# Paramagnetic reduction of the upper critical field

**Student:** You claim that in a dirty superconductor spin and orbital pair breaking enter one complex number. I would have added two rates.

**Lecturer:** Let me fix the claim first. The electron charge is $-e$ with $e>0$, $D$ is the diffusion constant, $m$ the free-electron mass, $\mu_B=e\hbar/2m$, the g-factor is 2, and $k$ is Boltzmann's constant. There is no spin-orbit scattering. $B_{c2}$ is the field at which the normal state becomes unstable to a small gap $\Delta$. Then

$$\ln\frac{T_c}{T}=\mathrm{Re}\,\psi\!\left(\tfrac12+z\right)-\psi\!\left(\tfrac12\right),\qquad z=\frac{(eD+i\mu_B)B_{c2}}{2\pi kT}, \tag{1}$$

$$B_{c2}(0)=\frac{B_{orb}(0)}{\sqrt{1+\alpha_M^2}},\qquad \alpha_M=\frac{\sqrt2\,B_{orb}(0)}{B_p}=\frac{\hbar}{2mD}. \tag{2}$$

$B_{orb}$ is the critical field with the spin term removed. $B_p$ is the field at which the normal state's spin energy gain equals the condensation energy, $N(\mu_BB_p)^2=N\Delta_0^2/2$, so $B_p=\Delta_0/(\sqrt2\mu_B)$. Here $N$ is the density of states per spin and $\Delta_0=\pi e^{-\gamma}kT_c$ is the BCS gap at zero field and temperature, with $\gamma$ Euler's constant.

## First route: Usadel equation and Matsubara sum

**Student:** Start from something I can check.

**Lecturer:** For small $\Delta$ and $\omega_n=(2n+1)\pi kT>0$, the linearised Usadel equation for the pair function of spin order $\sigma=\pm1$ is

$$\left[\omega_n+i\sigma\mu_BB-\frac{\hbar D}{2}\left(\nabla+\frac{2ie}{\hbar}\mathbf A\right)^2\right]F_\sigma=\Delta .$$

The operator $-(\nabla+2ie\mathbf A/\hbar)^2$ describes a charge $-2e$ in a uniform field. Its lowest eigenvalue is $2eB/\hbar$. With $\Delta$ in that Landau level,

$$F_\sigma=\frac{\Delta}{\omega_n+eDB+i\sigma\mu_BB}.$$

**Student:** So the spin term is imaginary because it turns a phase, while diffusion damps.

**Lecturer:** Yes. The gap equation, with pairing strength $V$, averages both spin orders:

$$\frac{\Delta}{NV}=2\pi kT\sum_{\omega_n>0}\frac{F_++F_-}{2}.$$

The sum has a cutoff energy far above $kT_c$, $eDB$ and $\mu_BB$. At zero field and $T_c$ the same equation fixes $V$:

$$\frac1{NV}=2\pi kT\sum_{\omega_n>0}\frac1{\omega_n}-\ln\frac{T_c}{T}.$$

Subtracting removes the cutoff:

$$\ln\frac{T_c}{T}=\sum_{n=0}^{\infty}\left[\frac1{n+\frac12}-\mathrm{Re}\,\frac1{n+\frac12+z}\right].$$

The series for the digamma function $\psi$ turns this into (1).

**Student:** At $T=0$ the argument diverges.

**Lecturer:** So does the left side, and the divergences cancel. For large $|z|$, $\psi(\frac12+z)=\ln z+O(z^{-2})$, and $\mathrm{Re}\ln z=\ln|z|$. With $\psi(\frac12)=-\gamma-2\ln2$,

$$B_{c2}(0)\sqrt{(eD)^2+\mu_B^2}=2\pi kT_c\,e^{\psi(1/2)}=\frac{\pi kT_c}{2e^{\gamma}}=\frac{\Delta_0}{2}. \tag{3}$$

Dropping $\mu_B$ gives $B_{orb}(0)=\Delta_0/(2eD)$. Hence

$$\frac{\sqrt2B_{orb}(0)}{B_p}=\frac{\mu_B}{eD}=\frac{\hbar}{2mD},$$

and (3) becomes (2). The rates add in quadrature because the logarithm's real part contains a modulus.

**Student:** Why the lowest Landau level?

**Lecturer:** At $T=0$, level $\nu$ replaces $eD$ by $(2\nu+1)eD$ in (3). That lowers the field, so $\nu=0$ becomes unstable first as the field falls.

**Student:** And how do I get $\alpha_M$ without knowing $D$?

**Lecturer:** From the slope at $T_c$. There $z$ is small and $\psi'(\frac12)=\pi^2/2$, so to first order

$$1-\frac{T}{T_c}=\frac{\pi eDB_{c2}}{4kT_c},\qquad \left|\frac{dB_{c2}}{dT}\right|_{T_c}=\frac{4k}{\pi eD}.$$

The spin term enters at order $B^2$ and leaves this slope unchanged. Eliminating $D$,

$$\alpha_M=\frac{\pi\mu_B}{4k}\left|\frac{dB_{c2}}{dT}\right|_{T_c}. \tag{4}$$

The prefactor is 0.528 K/T, so it multiplies a slope in T/K.

## Second route: free energy of diffusing pairs

**Student:** That rested on the Usadel equation. Can you do without it?

**Lecturer:** Count pair excitations of the normal metal instead. Let $\phi_n$ be its orbitals in the field, with energies $\xi_n$ from the Fermi level. Spin up has $\varepsilon_n=\xi_n+\mu_BB$, spin down $\varepsilon_m=\xi_m-\mu_BB$. The gap creates a pair with amplitude $M_{nm}=\int\Delta\,\phi_n^*\phi_m^*\,d^3r$. Second-order perturbation theory gives the free energy

$$\delta F=\int\frac{|\Delta|^2}{V}d^3r-\sum_{nm}|M_{nm}|^2\,\frac{1-f(\varepsilon_n)-f(\varepsilon_m)}{\varepsilon_n+\varepsilon_m},$$

where $f$ is the Fermi function. The normal state is unstable when $\delta F<0$.

**Student:** You don't know the orbitals of a disordered metal.

**Lecturer:** I need the distribution $g(\Omega)$ of $\Omega=\xi_m-\xi_n$, weighted by $|M_{nm}|^2$. Its Fourier transform is a correlation in time along electron paths. Complex conjugation of one orbital makes the two vector-potential phases add, so the path carries charge $2e$ in magnitude. Averaged over diffusive paths, the correlation evolves as $\exp[D\tau(\nabla+2ie\mathbf A/\hbar)^2]$. In the lowest Landau level it is $e^{-\Gamma|\tau|/\hbar}$, with

$$\Gamma=2eDB,\qquad g(\Omega)=\frac1\pi\frac{\Gamma}{\Omega^2+\Gamma^2}.$$

Set $s=\varepsilon_n+\varepsilon_m$ and $w=\varepsilon_m-\varepsilon_n=\Omega-2\mu_BB$, with cutoff $|s|<2W$. Since $1-f-f'$ is half the sum of two hyperbolic tangents, $\delta F=0$ reads $1/(NV)=\langle J_T(w)\rangle$, where the average is over $g$ and

$$J_T(w)=\frac12\int_0^{2W}\frac{ds}{s}\left[\tanh\frac{s+w}{4kT}+\tanh\frac{s-w}{4kT}\right].$$

At zero field, $1/(NV)=J_{T_c}(0)=J_T(0)-\ln(T_c/T)$ for $W\gg kT_c$. Therefore $\ln(T_c/T)=\langle J_T(0)-J_T(w)\rangle$.

**Student:** Now you expand the tangents in Matsubara frequencies, and it is the first route again.

**Lecturer:** I stay in time. Insert

$$\tanh x=\frac2\pi\int_0^\infty\frac{\sin(2xy/\pi)}{\sinh y}\,dy$$

and do the $s$ integral with $\int_0^\infty \sin(bs)\,ds/s=\pi/2$ for $b>0$:

$$J_T(0)-J_T(w)=\int_0^\infty\frac{1-\cos[wy/(2\pi kT)]}{\sinh y}\,dy .$$

Averaging the cosine over $g$ gives

$$\ln\frac{T_c}{T}=\int_0^\infty\frac{1-e^{-2y\,\mathrm{Re}\,z}\cos(2y\,\mathrm{Im}\,z)}{\sinh y}\,dy. \tag{5}$$

By Gauss's integral for $\psi$, this is (1).

**Student:** And zero temperature, without the digamma function?

**Lecturer:** The tangents become signs. Pairs with one level filled and one empty drop out, leaving $J_0(w)=\ln(2W/|w|)$ for $|w|<2W$. The zero-field gap equation at $T=0$ gives $1/(NV)=\ln(2W/\Delta_0)$. Extending the logarithm to all $w$ changes the average by an amount that vanishes as $\Gamma/W\to0$. So

$$\ln\Delta_0=\langle\ln|\Omega-2\mu_BB|\rangle=\ln\sqrt{(2\mu_BB)^2+(2eDB)^2}.$$

The last step is Poisson's formula for the harmonic function $\ln|\zeta|$ in a half-plane. This gives $2B\sqrt{(eD)^2+\mu_B^2}=\Delta_0$, which is (3). Dropping $\mu_B$ and dividing by $B_p$ yields (2). For the slope, expand (5) to first order in $B$ and use $\int_0^\infty y\,dy/\sinh y=\pi^2/4$. The result is $\ln(T_c/T)=\pi^2\,\mathrm{Re}\,z/2$, hence (4).

## Numbers for a model layer

**Student:** Put in a film.

**Lecturer:** Take a model disordered titanium nitride layer in a perpendicular field, with assumed $T_c=$ 4 K and assumed $D=$ 1 cm²/s. These results belong to the model.

| Quantity | Value |
|---|---|
| Slope at $T_c$, magnitude | 1.10 T/K |
| $\alpha_M$ | 0.579 |
| $B_{orb}(0)$ | 3.04 T |
| $B_p$ | 7.43 T |
| $B_{c2}(0)$ | 2.63 T |

**Student:** If I let $\alpha_M$ grow without bound, shouldn't $B_{c2}(0)$ reach $B_p$?

**Lecturer:** Insert $B_{orb}(0)=\alpha_MB_p/\sqrt2$ into (2):

$$B_{c2}(0)=\frac{B_p}{\sqrt2}\,\frac{\alpha_M}{\sqrt{1+\alpha_M^2}}<\frac{B_p}{\sqrt2}.$$

$B_p$ compares the energies of two finite states, whereas $B_{c2}$ tests the normal state against a small $\Delta$. A jump to a finite gap lies outside both derivations.

The spin term in (1) lowers $B_{c2}$ less than your sum of two rates would, with $eD+\mu_B$ in place of $eD+i\mu_B$. The curves show this against temperature for the model layer, with $T_c=$ 4 K and $D=$ 1 cm²/s. Near $T_c$ the result of (1) joins the curve without spin, whereas the added rates already reduce the slope there.

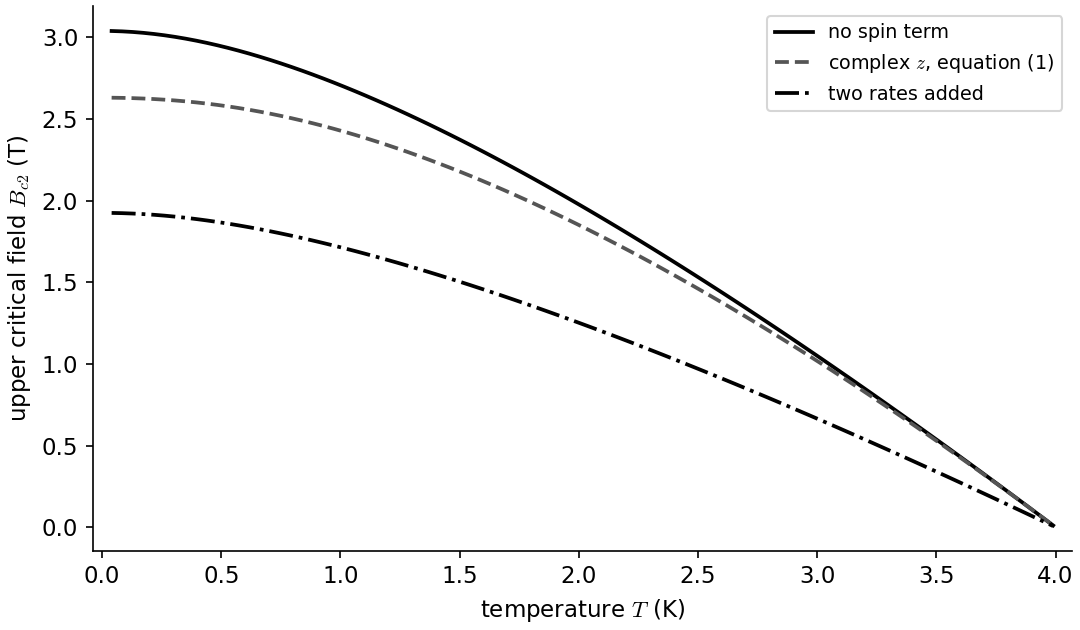

## What each route assumes

**Student:** Then list what I have to grant.

**Lecturer:** Both routes share these premises:

- mean-field, weak-coupling, isotropic singlet pairing with constant $N$ and $V$;
- a uniform field and a continuous transition, with $\Delta$ in the lowest Landau level;
- no spin-orbit scattering and no magnetic impurities;
- g-factor 2, with the free-electron mass entering through $\mu_B$;
- $kT_c$, $eDB$ and $\mu_BB$ small compared with both the pairing cutoff and $\hbar/\tau_e$, where $\tau_e$ is the elastic scattering time.

The first route also assumes the Usadel equation: frequent scattering makes the pair function nearly isotropic in momentum, and $\Delta$ is replaced by its disorder average.

The second assumes second-order perturbation theory in $\Delta$, thermal occupation of normal-state levels, and a weight $g(\Omega)$ that doesn't depend on $\xi_n$ near the Fermi level. It also takes electron paths as classical diffusion, with interference entering through the vector-potential phase.